**Premises.** Hartree atomic units are used: lengths are in bohr and energies in hartree. A fixed point nucleus of charge $Z$ binds $N=Z$ nonrelativistic electrons with both spin states equally occupied. Exchange and correlation are omitted. For fixed $\lambda>0$ the energy $E$ of the Thomas–Fermi–Weizsäcker atom is the minimum, over densities $n\ge0$ with $\int n\,d^3r=Z$, of

$$E[n]=c_F\int n^{5/3}d^3r+\frac{\lambda}{8}\int\frac{(\nabla n)^2}{n}d^3r-Z\int\frac{n}{r}d^3r+U[n].\tag{1}$$

Here $c_F=\tfrac3{10}(3\pi^2)^{2/3}$, and $U[n]=\tfrac12\iint n(\mathbf r)n(\mathbf r')\,|\mathbf r-\mathbf r'|^{-1}d^3r\,d^3r'$ is nonnegative for a charge distribution of either sign. The functional is convex in $n$, so its minimum is convex in $N$.

We use the theorem of Benguria, Brezis and Lieb: for $Z>0$ and $\lambda>0$ the neutral minimizer exists, is unique and positive, and has a strictly negative chemical potential $\mu=\partial E/\partial N$. Uniqueness makes it spherical.

**At "vary the density".** Put $n=\psi^2$. The gradient term becomes $\tfrac\lambda2\int(\nabla\psi)^2d^3r$, and variation with the multiplier $\mu$ gives

$$-\frac\lambda2\nabla^2\psi+\Big[\frac53c_F\psi^{4/3}-\frac Zr+V_H\Big]\psi=\mu\psi,$$

where $V_H(\mathbf r)=\int n(\mathbf r')|\mathbf r-\mathbf r'|^{-1}d^3r'$. For $f=r\psi$ this reads

$$f''=\frac2\lambda\Big[\frac53c_F\psi^{4/3}-\frac Zr+V_H-\mu\Big]f.\tag{2}$$

Finite energy means that $J=\int(\nabla\psi)^2d^3r$ is finite, and two bounds follow:

$$\psi(r)\le\Big(\frac{J}{4\pi r}\Big)^{1/2},\qquad V_H(r)\le\int\frac{n}{r'}d^3r'\le2(ZJ)^{1/2}.\tag{3}$$

The first is the Cauchy–Schwarz inequality applied to $\psi=-\int_r^\infty\psi'\,dr'$. The second uses Newton's shell theorem, the Cauchy–Schwarz inequality and Hardy's inequality $\int n\,r^{-2}d^3r\le4J$.

**At "the density is finite at the nucleus".** By (3), $f=O(r^{1/2})$ and the bracket in (2) is $O(1/r)$ near the origin. Hence $f''=O(r^{-1/2})$ is integrable, and $\psi(0)=f'(0)$ is finite. It is not zero, for otherwise (2) would give $\psi(r)\le\text{const}\times\int_0^r\psi\,dr'$, and Gronwall's inequality would make $\psi$ vanish near the origin.

As $r\to0$, the Coulomb term is the one term on the right of (2) with a nonzero limit, so $f''(0)=-(2Z/\lambda)\psi(0)$. Since $f''(0)=2\psi'(0)$ and $n'/n=2\psi'/\psi$,

$$\boxed{\frac{n'(0)}{n(0)}=-\frac{2Z}{\lambda}.}\tag{4}$$

**At "the density decays exponentially".** For a neutral atom the shell theorem gives

$$\frac Zr-V_H(r)=\int_{r'>r}n(r')\Big(\frac1r-\frac1{r'}\Big)d^3r',$$

which tends to zero at large $r$, as does $\psi$ by (3). Equation (2) therefore has the form $f''=[k^2+q(r)]f$, with $k^2=2|\mu|/\lambda$ and $q\to0$.

Comparison with the constant-coefficient equation shows that the normalizable solution falls at least as fast as $e^{-k'r}$ for every $k'<k$. Both $\psi^{4/3}$ and the net potential then fall exponentially, so $q$ is integrable at infinity. For integrable $q$ the decaying solution is asymptotic to a multiple of $e^{-kr}$. Thus, with a constant $C$,

$$\boxed{n(r)\sim\frac{C}{r^2}\exp\Big(-2r\sqrt{2|\mu|/\lambda}\Big).}\tag{5}$$

**At "compare with the Thomas–Fermi atom".** For $\lambda=0$ the neutral atom has density $n_T$ and potential $\phi_T$ given by

$$\frac53c_Fn_T^{2/3}=\phi_T=\frac Zr\chi\Big(\frac rb\Big),\qquad b=\frac12\Big(\frac{3\pi}4\Big)^{2/3}Z^{-1/3}.$$

The screening function obeys $\chi''=\chi^{3/2}/\sqrt y$ and falls from $\chi(0)=1$ to zero, as $y^{-3}$ at large $y$. With $B=-\chi'(0)$, the Thomas–Fermi energy is $E_{TF}=-\tfrac37BZ^2/b$, proportional to $Z^{7/3}$.

First-order perturbation theory in $\lambda$ diverges. Near the nucleus $n_T\propto(Z/r)^{3/2}$, so the gradient term, cut off at a small radius $r_c$, grows as $\lambda Z^{3/2}r_c^{-1/2}$. At the length $r_c\sim\lambda/Z$ set by (4), this is of order $\lambda^{1/2}Z^2$.

To find the coefficient, expand the quadratic form $U$ about $n_T$. Its linear term combines with the nuclear attraction into $-\int\phi_T(n-n_T)\,d^3r$. Using $c_Fn_T^{5/3}=\tfrac35\phi_Tn_T$, we obtain the identity

$$E[n]-E_{TF}=\frac\lambda2\int(\nabla\psi)^2d^3r+\int\Big[c_Fn^{5/3}-\phi_Tn+\frac25\phi_Tn_T\Big]d^3r+U[n-n_T].\tag{6}$$

The bracket is convex in $n$ and vanishes together with its derivative at $n=n_T$. All three terms are therefore nonnegative.

**At "rescale the core".** Write $r=\ell x$ and $n=n_0v(x)^2$. Requiring the gradient, Coulomb and Fermi energy scales to agree, $\lambda/(2\ell^2)=Z/\ell=\tfrac53c_Fn_0^{2/3}$, fixes

$$\ell=\frac{\lambda}{2Z},\qquad n_0=\frac{8Z^3}{3\pi^2\lambda^{3/2}}.$$

The energy unit is then

$$\varepsilon=Zn_0\ell^2=\frac{2\lambda^{1/2}Z^2}{3\pi^2},$$

and (6) becomes

$$\frac{E[n]-E_{TF}}{\varepsilon}=\int\big[(\nabla v)^2+G(v,w)\big]d^3x+\frac{\lambda^{3/2}}{3\pi^2Z}\,U[v^2-w^{3/2}],\tag{7}$$

where $U$ is now taken in the variable $x$, and

$$G(v,w)=\frac35v^{10/3}-wv^2+\frac25w^{5/2}\ge0,\qquad w=\frac{\chi(\ell x/b)}{x}.$$

As $Z\to\infty$ at fixed $\lambda$, the ratio $\ell/b\propto\lambda Z^{-2/3}$ tends to zero, so $w\to1/x$. The coefficient of $U$ also tends to zero. This singles out a problem with no parameters:

$$K=\min_uK[u],\qquad K[u]=\int\big[(\nabla u)^2+G(u,1/x)\big]d^3x.\tag{8}$$

Strict convexity in $u^2$ makes the nonnegative minimizer unique. It obeys

$$-\nabla^2u+\Big(u^{4/3}-\frac1x\Big)u=0.$$

The argument that led to (4) gives $0<u(0)<\infty$ and $u'(0)/u(0)=-\tfrac12$. At large $x$, finite $K$ requires $u$ to approach $x^{-3/4}$, where $G$ vanishes. Substituting $u=x^{-3/4}(1+c/x+\dots)$ gives $\tfrac3{16}+\tfrac43c=0$, or $c=-\tfrac9{64}$. The radial integrand of (8) falls as $x^{-3/2}$, so the integral converges.

**At "the core determines the energy shift".** We show that the minimum of (7) tends to $K$ by bounding it on both sides.

*From above.* Join $u$ smoothly to $x^{-3/4}$ between $x=X$ and $2X$. The resulting function $u_X$ has $K[u_X]=K+O(X^{-1/2})$. Take $v=u_X\chi^{3/4}$ as a trial function and consider the terms in turn.

- Since $\chi\le1$, we have $G(v,w)=\chi^{5/2}G(u_X,1/x)\le G(u_X,1/x)$.
- In $\nabla v$, the part $\chi^{3/4}\nabla u_X$ is bounded in magnitude by $|\nabla u_X|$. The part $u_X\nabla\chi^{3/4}$ has a squared norm of order $(\ell/b)^{1/2}$, as the substitution $y=\ell x/b$ shows.
- The difference $v^2-w^{3/2}$ vanishes beyond $2X$ and has bounded Coulomb energy, so the last term of (7) is $O(1/Z)$.
- The electron number differs from $Z$ by $O(1)$. Normalizing multiplies $n$ by $1+O(1/Z)$. Each term of (1) is $O(Z^{7/3})$, so the energy changes by $O(Z^{4/3})$, which is $o(\varepsilon)$.

Letting first $Z\to\infty$ and then $X\to\infty$ bounds the upper limit by $K$.

*From below.* Drop the nonnegative $U$ term in (7). By the upper bound, the scaled minimizers have bounded gradient norm. Being radial, they have a subsequence that converges to some $v_\infty$, pointwise for $x>0$ and weakly in the gradient. Fatou's lemma for $G\ge0$ and weak lower semicontinuity of the gradient norm show that the lower limit is at least $K[v_\infty]\ge K$. The same argument, applied to a minimizing sequence of (8), shows that its minimum is attained.

The two limits agree. For a neutral atom with $Z\to\infty$ at fixed $\lambda$,

$$\boxed{E=E_{TF}+\frac{2K}{3\pi^2}\,\lambda^{1/2}Z^2+o(Z^2).}\tag{9}$$

**At "the central density is of order $Z^3$".** The agreement of the limits forces $v_\infty=u$, but the convergence has still to be extended to the origin. In scaled form, (2) contains $V_H-\mu$ divided by $Z/\ell=2Z^2/\lambda$.

Equations (6) and (9) give $J=O(Z^2)$, so $V_H=O(Z^{3/2})$ by (3). Convexity in $N$, with zero energy at $N=0$, gives $|\mu|\le|E|/Z=O(Z^{4/3})$. Both scaled terms therefore vanish in the limit. The estimate $(xv)''=O(x^{-1/2})$ then holds uniformly in $Z$, so $v(0)\to u(0)$ and

$$\boxed{n(0)=\frac{8\,u(0)^2}{3\pi^2\lambda^{3/2}}\,Z^3\,[1+o(1)].}\tag{10}$$

**At "the constant is found numerically".** A trial function with the required cusp and the required $1/x$ correction in the tail is

$$u_t=\Big(x+\frac3{16}+ae^{-\kappa x}\Big)^{-3/4},\qquad\kappa=\frac{7}{8a}-\frac23.$$

It gives the upper bound $K\le K[u_t]$, and it also gives a lower bound. Expand $(\nabla u-u\nabla u_t/u_t)^2\ge0$ and integrate by parts. The surface term falls as $x^{-1/2}$, leaving

$$\int(\nabla u)^2d^3x\ge-\int u^2\,\frac{\nabla^2u_t}{u_t}\,d^3x.$$

Define $W=1/x+\nabla^2u_t/u_t$. From $G(u,|W|)\ge0$ we have $\tfrac35u^{10/3}-Wu^2\ge-\tfrac25|W|^{5/2}$, and so

$$\frac25\int\big(x^{-5/2}-|W|^{5/2}\big)d^3x\le K\le K[u_t].$$

With the assumed trial value $a$ = 0.86, quadrature with the far tails integrated analytically places $K$ between 17.166 and 17.170. The coefficient of $\lambda^{1/2}Z^2$ in (9) is therefore 1.16.

Where does the density leave the Thomas–Fermi form, which diverges at the nucleus? The figure compares the scaled core density $n/n_0$, approximated by $u_t^2$ with $a$ = 0.86, with the Thomas–Fermi density $x^{-3/2}$, both in the limit $Z\to\infty$, where $Z$ and $\lambda$ enter only through $\ell$ and $n_0$. The two curves merge for $r\gg\ell$, but around $r=\ell$ the core density bends away and levels off at $u_t(0)^2$ = 0.93, the trial estimate of the factor $u(0)^2$ in (10).

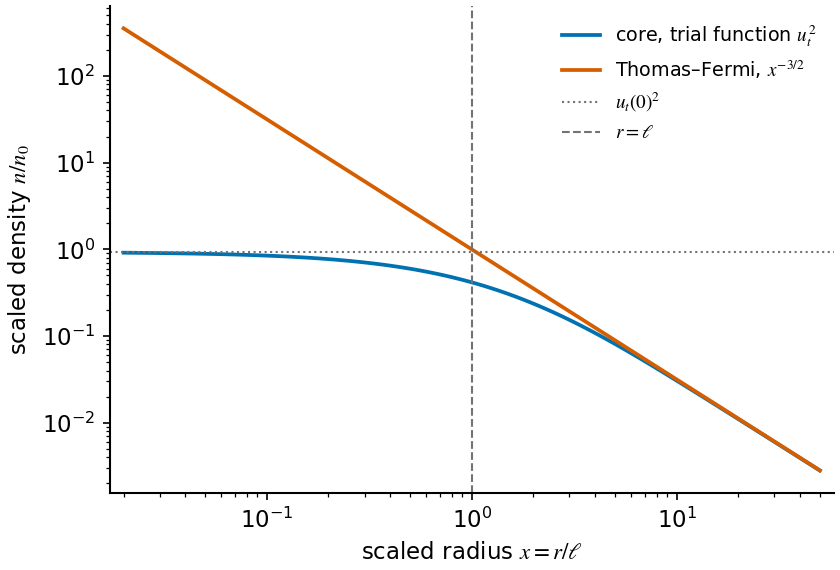

**At "this reproduces the Scott term".** Scott's correction, a theorem for the neutral nonrelativistic Schrödinger atom with two spin states, states that the ground-state energy is $E_{TF}+\tfrac12Z^2+o(Z^2)$. Equation (9) has the same $Z^2$ term when $\lambda$ equals

$$\lambda_S=\Big(\frac{3\pi^2}{4K}\Big)^2.$$

Both bounds on $K$ give $\lambda_S$ = 0.186. Kato's cusp condition for the Schrödinger atom, $n'(0)/n(0)=-2Z$, requires $\lambda=1$ in (4). No single $\lambda$ meets both conditions.

**At "insert the Thomas–Fermi energy".** The equation for $\chi$ is the Euler equation of the convex functional

$$L[\chi]=\frac12P+\frac25Q,\qquad P=\int_0^\infty\chi'^2dy,\qquad Q=\int_0^\infty\frac{\chi^{5/2}}{\sqrt y}dy,$$

with $\chi(0)=1$. Multiplying the equation by $\chi$ and integrating gives $P+Q=B$. Stationarity under a rescaling of $y$ gives $P/2=Q/5$. Hence $L_{\min}=\tfrac37B$ and $E_{TF}=-L_{\min}Z^2/b$.

For a trial function $\chi_t$, use $\tfrac12\chi'^2\ge\chi_t'\chi'-\tfrac12\chi_t'^2$, integrate by parts and minimize over $\chi$ at each point. This gives

$$-\chi_t'(0)-\int_0^\infty\Big[\frac12\chi_t'^2+\frac35y^{1/3}|\chi_t''|^{5/3}\Big]dy\le L_{\min}\le L[\chi_t].$$

Take $\chi_t=[1+y(c_1+c_2e^{-c_3\sqrt y})]^{-2}$ with the assumed trial values $c_1$ = 0.5, $c_2$ = 0.29 and $c_3$ = 2.2. Then $L_{\min}$ lies between 0.6804 and 0.6807, and $E_{TF}/Z^{7/3}$ is −0.769 hartree.

**Illustration: tellurium with $\lambda=1/9$ and $\lambda=1/5$.** For $Z$ = 52 we evaluate the two explicit terms of (9), leaving out its $o(Z^2)$ remainder. The upper bounds on $K$ and $L_{\min}$ are used. The gaps between the bounds affect each two-term total by less than one part in a thousand.

| Quantity | $\lambda=1/9$ | $\lambda=1/5$ |
|---|---|---|
| Core length $\ell$ (bohr) | 0.00107 | 0.00192 |
| $n'(0)/n(0)$ (bohr$^{-1}$) | -936 | -520 |
| $E_{TF}$ (hartree) | -7759 | -7759 |
| $Z^2$ term (hartree) | 1045 | 1402 |
| $Z^2$ term divided by $Z^2/2$ | 0.773 | 1.04 |
| Two-term total (hartree) | -6714 | -6357 |

The total for $\lambda=1/5$ lies 357 hartree above that for $\lambda=1/9$. By (10), its leading-order central density is smaller by the factor $(9/5)^{3/2}$ = 2.41. Because $1/9<\lambda_S<1/5$, the two totals lie on either side of $E_{TF}+\tfrac12Z^2$ = -6407 hartree: the total for $\lambda=1/9$ is 307 hartree below it, and the total for $\lambda=1/5$ is 50 hartree above it.